# Ion-acoustic peak separation in collective Thomson scattering from tin plasma

Light scattered by the electrons of a tin plasma carries two spectral peaks, displaced to either side of their common centre by ion-acoustic waves. Their separation $\Delta\lambda$ fixes a combination of ion charge $Z$, electron temperature $T_e$ and ion temperature $T_i$:

$$
\frac{\Delta\lambda}{\lambda}=\frac{4}{c}\sin\frac{\theta}{2}\,
\sqrt{\frac{1}{M}\left[\frac{ZT_e}{1+k^2\lambda_D^2}+3T_i\right]} .
$$

## Premises and conventions

Temperatures are energies, $T\equiv k_BT$. The probe has vacuum wavelength $\lambda$ and angular frequency $\omega_i=2\pi c/\lambda$, the scattering angle is $\theta$, and the ion mass is $M$. Waves vary as $e^{i(kx-\omega t)}$, with $x$ along the scattering vector $\mathbf k$.

1. The plasma is uniform over the scattering volume, unmagnetised and quasi-neutral, with one ion charge: $n_e=Zn_i$.
2. Electrons and ions have nonrelativistic Maxwellian velocity distributions. They share one mean velocity $\mathbf V$, with $|\mathbf V|\ll c$, so no current flows.
3. Collisions are neglected over a wave period, and the fluctuations are small enough for linear response.
4. With $v_e=\sqrt{T_e/m_e}$ and $v_i=\sqrt{T_i/M}$, the wave's phase speed $u=\omega/k$ satisfies $v_i\ll u\ll v_e$.
5. The wave is weakly damped: its damping rate $\gamma$ is much smaller than $\omega$.
6. The electron density is far below the critical density of the probe, so the refractive index is taken as 1.

The electron Debye length is $\lambda_D=\sqrt{\varepsilon_0T_e/(n_ee^2)}$, and $\kappa=k\lambda_D$.

## Step 1: the scattering vector

A density wave $(\omega,\mathbf k)$ mixes with the probe wave and radiates at

$$
\omega_s=\omega_i+\omega,\qquad \mathbf k_s=\mathbf k_i+\mathbf k .
$$

Since $|\omega|\ll\omega_i$, the lengths $k_s$ and $k_i=2\pi/\lambda$ are equal to leading order. Hence

$$
k^2=k_i^2\left[(1-\cos\theta)^2+\sin^2\theta\right]=4k_i^2\sin^2\frac{\theta}{2},
\qquad
k=\frac{4\pi}{\lambda}\sin\frac{\theta}{2}.
$$

The scattered spectrum is proportional to the electron-density spectrum $S(k,\omega)$ at this $k$.

## Step 2: how each species responds

Work first in the frame moving with the plasma. Let $F_s(v)$ be the normalised distribution of velocities along $\mathbf k$ for species $s$, with charge $q_s$, mass $m_s$ and density $n_s$. For a potential $\phi$, the linearised Vlasov equation reads

$$
-i(\omega-kv)f_1=\frac{q_sn_s}{m_s}\,ik\phi\,F_s'(v)
\quad\Longrightarrow\quad
f_1=\frac{q_sn_s\phi}{m_s}\frac{F_s'(v)}{v-u}.
$$

Define the susceptibility $\chi_s$ by writing the induced charge density as $\rho_s=-\chi_s\varepsilon_0k^2\phi$. Integrating $q_sf_1$ over velocity gives

$$
\chi_s=-\frac{\omega_{ps}^2}{k^2}\int\frac{F_s'(v)}{v-u}\,dv,
\qquad \omega_{ps}^2=\frac{n_sq_s^2}{\varepsilon_0m_s}.
$$

Causality places $u$ just above the real axis. The integral then consists of a principal value and an imaginary part $i\pi F_s'(u)$, which describes Landau damping.

**Electrons.** Because $u\ll v_e$, set $u=0$ in the real part. For a Maxwellian, $F_e'=-vF_e/v_e^2$, so the integral equals $-1/v_e^2$ and

$$
\operatorname{Re}\chi_e=\frac{\omega_{pe}^2}{k^2v_e^2}=\frac{1}{\kappa^2}.
$$

**Ions.** Because $u\gg v_i$, the bulk of the distribution lies at $|v|\ll u$. Integrate by parts and expand there:

$$
\int\frac{F_i'}{v-u}dv=\int\frac{F_i}{(v-u)^2}dv
\simeq\frac{1}{u^2}\int F_i\left(1+\frac{2v}{u}+\frac{3v^2}{u^2}\right)dv
=\frac{1}{u^2}\left(1+\frac{3v_i^2}{u^2}\right).
$$

The linear term vanishes by symmetry, and the mean of $v^2$ is $v_i^2$. Thus

$$
\operatorname{Re}\chi_i=-\frac{\omega_{pi}^2}{k^2u^2}\left(1+\frac{3v_i^2}{u^2}\right).
$$

The factor 3 in the final result comes from this second-order term.

## Step 3: why the spectrum peaks at the wave frequency

Poisson's equation for an external charge density $\rho_{\rm ext}$ gives $\varepsilon_0k^2\epsilon\phi=\rho_{\rm ext}$, where $\epsilon=1+\chi_e+\chi_i$. The induced electron charge is then $-(\chi_e/\epsilon)\rho_{\rm ext}$.

Treat each particle as a freely moving charge that the plasma screens. An ion of charge $Ze$ carries an electron-density response of amplitude $Z\chi_e/\epsilon$. An electron contributes itself plus its screening response, $1-\chi_e/\epsilon=(1+\chi_i)/\epsilon$.

A particle moving at velocity $v$ contributes at $\omega=kv$. Averaging $2\pi\delta(\omega-kv)$ over the distribution gives $(2\pi/k)F_s(\omega/k)$. Per electron there are $1/Z$ ions, each with a squared amplitude proportional to $Z^2$, so

$$
S(k,\omega)=\frac{2\pi}{k}\,
\frac{|1+\chi_i|^2F_e(\omega/k)+Z|\chi_e|^2F_i(\omega/k)}{|\epsilon|^2}.
$$

Write $\epsilon=\epsilon_r+i\epsilon_i$, and let $\omega_0$ be the positive root of $\epsilon_r=0$ in the range of premise 4. Near it, with $\delta=\omega-\omega_0$ and $\gamma=\epsilon_i/(\partial\epsilon_r/\partial\omega)$,

$$
S\simeq\frac{g(\omega)}{\delta^2+\gamma^2(\omega)},
$$

where $g$ collects the smooth factors. Setting the derivative to zero gives, at leading order,

$$
\delta=\frac{\gamma^2}{2}\frac{g'}{g}-\gamma\gamma' .
$$

Since $\gamma'=\gamma(\ln\gamma)'$, both terms are of second order in $\gamma$. To first order in the damping, the peak therefore lies at $\omega_0$. In the plasma frame $S$ is even in $\omega$, so a second peak lies at $-\omega_0$.

## Step 4: the ion-acoustic speed

Insert the two real susceptibilities into $\epsilon_r=0$:

$$
1+\frac{1}{\kappa^2}=\frac{\omega_{pi}^2}{k^2u^2}\left(1+\frac{3v_i^2}{u^2}\right).
$$

Quasi-neutrality gives

$$
\omega_{pi}^2\lambda_D^2=\frac{Z^2e^2n_i}{\varepsilon_0M}\,\frac{\varepsilon_0T_e}{n_ee^2}=\frac{ZT_e}{M}.
$$

Multiplying the dispersion relation by $\kappa^2u^2/(1+\kappa^2)$ therefore yields

$$
u^2=A\left(1+\frac{3v_i^2}{u^2}\right),\qquad
A=\frac{ZT_e}{M(1+\kappa^2)}.
$$

This is a quadratic equation in $u^2$, with the positive root

$$
u^2=\frac A2\left(1+\sqrt{1+\frac{12v_i^2}{A}}\right)=A+3v_i^2+O\!\left(\frac{v_i^4}{A}\right).
$$

The ion response was expanded to first order in $v_i^2/u^2$, so the root is kept to the same order. Calling the resulting speed $c_s$,

$$
c_s^2=\frac{1}{M}\left[\frac{ZT_e}{1+k^2\lambda_D^2}+3T_i\right],
\qquad \omega_0=kc_s .
$$

## Step 5: from frequency to wavelength

In the laboratory frame, the common plasma velocity adds the Doppler shift $\mathbf k\cdot\mathbf V$ to both peaks:

$$
\omega_\pm=\mathbf k\cdot\mathbf V\pm kc_s .
$$

The expansion of the plume moves the pair as a whole, while the frequency separation remains $2kc_s$. From $\lambda_s=2\pi c/\omega_s$, a small frequency interval corresponds to a wavelength interval of relative size $|\Delta\omega|/\omega_i$. Therefore

$$
\frac{\Delta\lambda}{\lambda}=\frac{2kc_s}{\omega_i}.
$$

Step 1 gives $k/\omega_i=(2/c)\sin(\theta/2)$, and so

$$
\boxed{\;
\frac{\Delta\lambda}{\lambda}=\frac{4}{c}\sin\frac{\theta}{2}\,
\sqrt{\frac{1}{M}\left[\frac{ZT_e}{1+k^2\lambda_D^2}+3T_i\right]}\;}
$$

Here $\Delta\lambda$ is the distance between the two peaks; to first order, each is displaced by half of it from their common centre.

## Step 6: reading the ion charge

Solving for $Z$ gives

$$
Z=\frac{1+k^2\lambda_D^2}{T_e}
\left[M\left(\frac{c\,\Delta\lambda}{4\lambda\sin(\theta/2)}\right)^2-3T_i\right].
$$

The separation alone does not determine $Z$ and $T_e$ separately. With $T_e$, $T_i$ and $n_e$ known, it determines $Z$. Omitting the ion-temperature term would raise the inferred charge by $3T_i(1+k^2\lambda_D^2)/T_e$.

## Numerical illustration: an expanding tin plume

Take an electron temperature of 10 eV, an ion charge $Z$ of 5, an ion mass of 118.71 amu and a probe at 532 nm, observed at a scattering angle of 20°. The model plume has an assumed electron density of 5 × 10¹⁶ cm⁻³ and an assumed ion temperature of 3 eV. The results below belong to this collisionless model.

**Scattering scale.** The wave number $k$ is 4.10 µm⁻¹ and the Debye length is 105 nm. Thus $k\lambda_D$ is 0.431 and $1+k^2\lambda_D^2$ is 1.19. The ratio of electron density to critical density is 1.3 × 10⁻⁵.

**Wave speed.** The electron term $ZT_e/(1+k^2\lambda_D^2)$ is 42.2 eV, and the ion term $3T_i$ is 9 eV. Together they give a speed $c_s$ of 6450 m/s. The ratio $c_s/v_i$ is 4.13 and $c_s/v_e$ is 0.0049, in the order required by premise 4.

**Peak separation.** The boxed formula gives a separation $\Delta\lambda$ of **7.95 pm**.

**Check against the full spectrum.** For a Maxwellian, the susceptibility integral of Step 2 can be written without the speed expansions. With $x_s=u/(\sqrt2\,v_s)$,

$$
\chi_s=\frac{\omega_{ps}^2}{k^2v_s^2}
\left[1-2x_sD(x_s)+i\sqrt\pi\,x_se^{-x_s^2}\right],
\qquad D(x)=e^{-x^2}\int_0^x e^{t^2}dt .
$$

The leading-order slope $\partial\epsilon_r/\partial\omega=2(1+\kappa^{-2})/\omega_0$ then gives a ratio $\gamma/\omega_0$ of 0.0098, consistent with weak damping. Locating the maximum of $S(k,\omega)$ numerically with these susceptibilities gives a separation of 8.10 pm, which differs from the formula by 1.9 %.

**Effect on the inferred charge.** Omitting $3T_i$ when reading the formula's separation would raise the inferred charge from 5 to 6.07.

Step 6 is illustrated by plotting the formula's separation $\Delta\lambda$ against $T_e$ for three ion charges, with $T_i$ held at 3 eV, the electron density at 5 × 10¹⁶ cm⁻³, and the ion mass, probe wavelength and scattering angle as above. Each curve crosses the horizontal line, which marks the separation found above, at a different electron temperature. The same separation is thus read as a lower charge when the electrons are hotter, and $T_e$ must be known to determine $Z$.

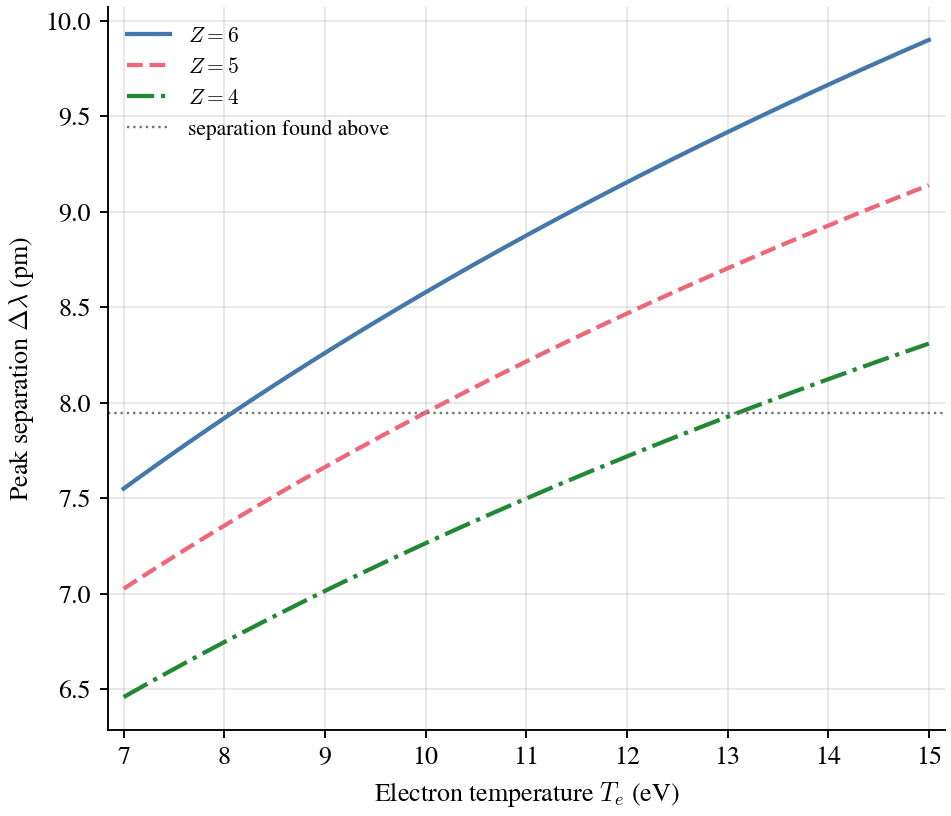

